## Throttling penalty in a vapour-compression chip cooler

**Problem.** A steady loop evaporates refrigerant at $T_c$ and condenses it at $T_h>T_c$. Isentropic compression (1→2) turns wet vapour into saturated vapour. Isobaric condensation (2→3) releases the latent heat $L_h$ per mass. Isenthalpic throttling (3→4) and isobaric evaporation (4→1) close the cycle. The saturated liquid has constant heat capacity $c$, and its compression work $v\,dp$ is dropped, so $dh=T\,ds=c\,dT$. Find the coefficient of performance (COP), its limits and its crossovers.

### 1. Cycle

Measure specific enthalpy $h$ and entropy $s$ from saturated liquid at $T_c$, so that wet states at $T_c$ obey $h=T_cs$. Then

$$h_4=h_3=c(T_h-T_c),\qquad s_3=c\ln\frac{T_h}{T_c},\qquad s_1=s_2=s_3+\frac{L_h}{T_h}.$$

A wet inlet, presupposed throughout, requires $T_cs_1\le L_c$, the latent heat at $T_c$. The cooling per mass, $q=h_1-h_4$, is

$$q=L_h\frac{T_c}{T_h}-D,\qquad D=c\left[T_h-T_c-T_c\ln\frac{T_h}{T_c}\right]=T_c(s_4-s_3).$$

Energy balance gives the work $w=L_h-q$, so $\mathrm{COP}=q/(L_h-q)$. The throttling loss $D$ both lowers the cooling and raises the net work.

### 2. Dimensional analysis

Four parameters with two independent dimensions leave two groups: the lift $\epsilon=1-T_c/T_h$ and $S=cT_h/L_h$. Then $D/L_h=Sf$, with

$$f=\epsilon+(1-\epsilon)\ln(1-\epsilon)=\sum_{n=2}^\infty\frac{\epsilon^n}{n(n-1)}>0,$$

$$\mathrm{COP}=\frac1{\epsilon+Sf}-1.$$

Relative to the Carnot value $\mathrm{COP}_C=(1-\epsilon)/\epsilon$, the efficiency is

$$\eta=\frac{\mathrm{COP}}{\mathrm{COP}_C}=\frac{1-Sf/(1-\epsilon)}{1+Sf/\epsilon}.$$

### 3. Limits

**Small lift, fixed $S$.** Inserting $f\simeq\epsilon^2/2+\epsilon^3/6$ gives

$$\mathrm{COP}=\mathrm{COP}_C-\frac S2+\frac{S(3S-2)}{12}\epsilon+O(\epsilon^2).$$

Thus $\eta\to1$, while the COP deficit tends to $S/2$.

**Small $S$, fixed lift.** The geometric series gives

$$\mathrm{COP}=\mathrm{COP}_C-\frac{Sf}{\epsilon^2}+\frac{S^2f^2}{\epsilon^3}+O(S^3).$$

**Large $S$.** At fixed lift, cooling ends at $S=(1-\epsilon)/f$. Holding $z=S\epsilon/2$ fixed instead,

$$\eta=\frac1{1+z}-\frac{z(4+3z)}{3(1+z)^2}\epsilon+O(\epsilon^2).$$

**Large lift.** The expression $q/L_h=1-\epsilon-Sf$ has negative slope $-1+S\ln(1-\epsilon)$ and runs from $1$ to $-S$. It therefore has one zero, $\epsilon_0$, where $w=L_h$. Just below this cutoff,

$$\mathrm{COP}\simeq[1-S\ln(1-\epsilon_0)](\epsilon_0-\epsilon).$$

### 4. Crossovers

Half the Carnot COP ($\eta=1/2$) and the cutoff ($q=0$) require, respectively,

$$\frac1S=\frac{(1+\epsilon)f}{\epsilon(1-\epsilon)}=\frac\epsilon2\left(1+\frac73\epsilon+\dots\right),$$

$$\frac1S=\frac f{1-\epsilon}=\frac{\epsilon^2}2\left(1+\frac43\epsilon+\dots\right).$$

Both functions rise monotonically from zero to infinity, so each root is unique. For large $S$, invert the series. For small $S$, put $t=1-\epsilon$, so that $f=1-t+t\ln t$, and iterate once from the leading term.

| Crossover | $S\gg1$ | $S\ll1$ |
|---|---|---|
| Half Carnot | $\epsilon\simeq\dfrac2S-\dfrac{28}{3S^2}$ | $t\simeq2S[1-S(1-2\ln 2S)]$ |
| Cutoff | $\epsilon\simeq\sqrt{\dfrac2S}-\dfrac4{3S}$ | $t\simeq S[1-S(1-\ln S)]$ |

### 5. Server processor

A processor delivers 300 W, with $T_c$ = 290 K and $T_h$ = 330 K. In place of R134a take a model refrigerant with assumed $L_h$ = 150 kJ/kg, $L_c$ = 200 kJ/kg and $c$ = 1.5 kJ/(kg K). All results are the model's.

The inlet vapour fraction is $T_cs_1/L_c$ = 0.940, so the inlet is wet.

| Quantity | Value |
|---|---|
| $\epsilon$ | 0.121 |
| $S$ | 3.30 |
| $D$ | 3.79 kJ/kg |
| $q$ | 128 kJ/kg |
| Mass flow | 2.34 g/s |
| Carnot COP | 7.25 |
| COP | 5.83 |
| COP, small-lift expansion | 5.86 |
| $\eta$ | 0.804 |

Throttling raises the net power input from the Carnot value of 41.4 W to 51.5 W.

With $c$ constant and the inlet still wet as $T_c$ falls at fixed $T_h$, the unexpanded crossover equations give half Carnot at $T_h-T_c$ = 97.5 K and cutoff at 164 K. The operating lift of 40 K lies below both.

The efficiency falls from unity at vanishing lift to zero at the cutoff, and the larger $S$ is, the sooner it falls. The curves show $\eta$ against $\epsilon$ for the model refrigerant's $S$ = 3.30 and for one tenth and ten times that value, with a wet inlet presupposed and $\eta$ drawn as zero beyond the cutoff. The model's curve passes $\eta$ = 0.804 at the operating lift $\epsilon$ = 0.121, crosses half Carnot at $\epsilon$ = 0.295 and reaches zero at $\epsilon_0$ = 0.498.

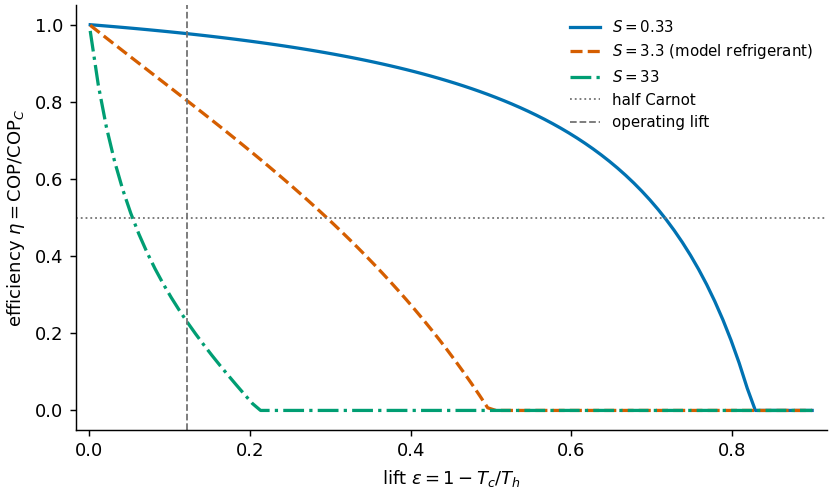

